WORK FUNCTION, STRAIN AND SURFACE STRESS OF CHARGED NANOPOROUS GOLD

PROBLEM

A nanoporous gold body is immersed in a dilute 1:1 electrolyte and charged through an external circuit. In the model, its whole inner surface consists of Au(1 1 1) facets, and no ions adsorb specifically.

Conventions. The areal strain is η = A/A₀ − 1, where A₀ is the unstrained area; the in-plane strain is isotropic. The charge q and the surface free energy ψ are counted per unstrained area. The surface stress f is positive when tensile. The elementary charge e is positive. The potential U of the metal is measured against a fixed reference.

Given conditions:
• temperature T = 298 K
• salt concentration c = 10 mol/m³
• final charge q₁ = 0.05 C/m², reached from q = 0
• surface area per volume of solid a = 0.2 nm⁻¹
• areal strain for part (b): η₁ = 1 %

Compiled values for gold:
• work function of the (1 1 1) surface W₀ = 5.33 eV (Patra 2017)
• C₁₁ = 192.44 GPa and C₁₂ = 162.98 GPa at room temperature (Blaschke)

Assumed model parameters:
• W(η) = W₀ − λη, with λ = 1.9 eV
• relative permittivity of the solvent εᵣ = 80
• compact-layer capacitance per actual area C = 0.4 F/m², independent of charge and strain

(a) Derive the relation between the charge dependence of f and the strain dependence of U. Evaluate it for the uncharged surface in vacuum.
(b) Find the work function and the change of U when the uncharged surface in vacuum is stretched by η₁.
(c) Find the change of surface stress Δf in the electrolyte between q = 0 and q₁, at η = 0.
(d) Find the resulting change of the mean volume strain of the solid.

SOLUTION

(a) Maxwell relation

At constant temperature and electrolyte composition, bringing the charge A₀ dq to the surface takes the reversible work U A₀ dq. Stretching the surface takes the work f dA = f A₀ dη, since A = A₀(1 + η). Divided by A₀, with the bulk elastic energy subtracted, the sum is

dψ = U dq + f dη.

Hence U = (∂ψ/∂q) at fixed η, and f = (∂ψ/∂η) at fixed q. For a twice continuously differentiable ψ(q, η), the mixed second derivatives are equal:

(∂f/∂q) at fixed η = (∂U/∂η) at fixed q.

In vacuum, take an electron at rest just outside the surface as the zero of energy. Charging the neutral metal by dq > 0 per unstrained area removes dq/e electrons, each at the cost W. The work is (W/e) dq, so U(0, η) = W(η)/e. Therefore

(∂f/∂q) at q = 0 equals (1/e) dW/dη = −λ/e = −1.90 V.

The unit agrees: (N/m)/(C/m²) = N m/C = J/C = V.

(b) Stretching the uncharged surface

W(η₁) = W₀ − λη₁ = 5.33 eV − (1.9 eV)(1 %) = 5.311 eV.

ΔU = −λη₁/e = −19 mV.

(c) Surface stress in the electrolyte

Three premises connect the vacuum result to the electrolyte. The solvent's contribution to U at q = 0 does not depend on strain. The double layer is planar. Its diffuse part consists of point ions that obey the Poisson–Boltzmann equation.

The charge per actual area is σ = q/(1 + η). Let φ(x) be the potential in the diffuse layer relative to the bulk electrolyte, φ_d its value at the inner edge of that layer, and n = N_A c the bulk number density of each ion. With ε = εᵣε₀,

ε φ″ = 2ne sinh(eφ/kT).

Multiply by φ′ and integrate from the bulk, where φ = φ′ = 0:

(ε/2)(φ′)² = 2nkT [cosh(eφ/kT) − 1] = 4nkT sinh²(eφ/2kT).

Gauss's law gives σ = −εφ′ at the inner edge. Thus

σ = σ₀ sinh(eφ_d/2kT), with σ₀ = √(8εnkT).

Solving for φ_d and adding the compact-layer drop σ/C gives

U(q, η) = U_r + W(η)/e + q/[C(1 + η)] + (2kT/e) arsinh{q/[σ₀(1 + η)]}.

The constant U_r contains the reference electrode and the solvent contribution. Differentiate at fixed q and then set η = 0:

∂f/∂q = ∂U/∂η = −λ/e − q/C − (2kT/e) q/√(q² + σ₀²).

At q = 0 the last two terms vanish, and the vacuum value from part (a) remains. Integration from 0 to q₁ yields

Δf = −λq₁/e − ½q₁²/C − (2kT/e)[√(q₁² + σ₀²) − σ₀].

Numerical values:

n = N_A c = 6.02 × 10²⁴ m⁻³
σ₀ = √(8εnkT) = 0.0118 C/m²
2kT/e = 51.4 mV

Work-function term: −λq₁/e = −0.0950 N/m
Compact-layer term: −½q₁²/C = −0.00313 N/m
Diffuse-layer term: −0.00203 N/m

Δf = −0.100 N/m.

The work-function term is larger in magnitude than the other two together. At the final charge the slope ∂f/∂q is −2.07 V, compared with −1.90 V at q = 0.

The slope ∂f/∂q at η = 0 is plotted against the charge q, with T = 298 K, c = 10 mol/m³, λ = 1.9 eV, εᵣ = 80 and C = 0.4 F/m² held fixed. All three terms together start from the vacuum value −λ/e and become more negative as q grows. The compact layer contributes in proportion to q, while the diffuse-layer contribution, the gap between the two curves, grows quickly at first and then levels off.

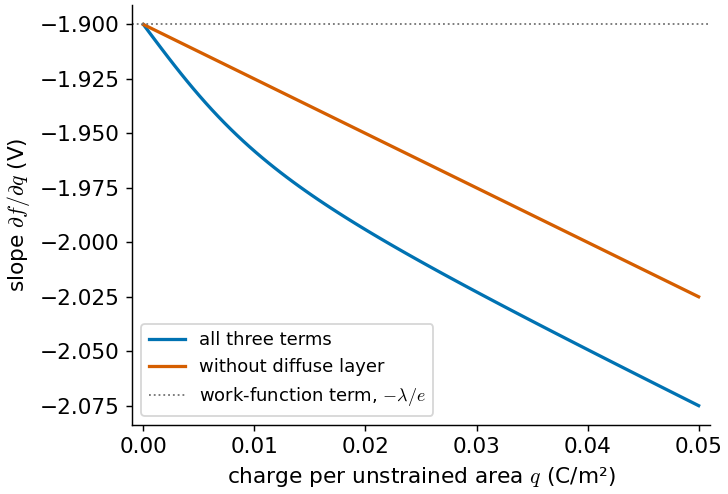

Check of the compact-layer term: the energy stored in this layer per unstrained area is ½(1 + η)σ²/C = ½q²/[C(1 + η)]. Its derivative with respect to η at fixed q, taken at η = 0, is −½q²/C, as found above.

(d) Volume strain of the solid

The solid is linearly elastic, the pressure of the bulk electrolyte is constant, and Δf is uniform over the surface. The value of Δf at η = 0 is used, so the further change of f caused by the resulting strain is left out.

Apply a virtual displacement u = κr with small κ, keeping the charge on each surface element fixed. Every linear strain is κ and every areal strain is 2κ. Let S be the stress tensor in the solid, V the volume of solid and A its surface area. Charging changes the bulk virtual work by κ ∫ Δ(tr S) dV and the surface virtual work by 2κA Δf. The constant pressure adds no change. Equilibrium before and after charging requires

∫ Δ(tr S) dV + 2Δf A = 0.

With a = A/V, the mean change of tr S is −2a Δf.

For a cubic crystal, the sum of the three normal stresses in the crystal axes is

tr S = (C₁₁ + 2C₁₂) θ,

where θ is the local volume strain. Both traces are independent of the axes, so the relation holds for every grain orientation. Averaging over the solid gives

Δθ = −2a Δf/(C₁₁ + 2C₁₂).

Here C₁₁ + 2C₁₂ = 518.4 GPa, and −2a Δf = 40.1 MPa. Hence

Δθ = 7.73 × 10⁻⁵.

The positive sign means that the solid expands on positive charging: Δf is negative, so the mean of tr S in the solid rises.

RESULTS OF THE MODEL

(a) (∂f/∂q) at fixed η = (∂U/∂η) at fixed q; for the uncharged surface in vacuum this is (1/e) dW/dη = −1.90 V
(b) W = 5.311 eV; ΔU = −19 mV
(c) Δf = −0.100 N/m
(d) Δθ = 7.73 × 10⁻⁵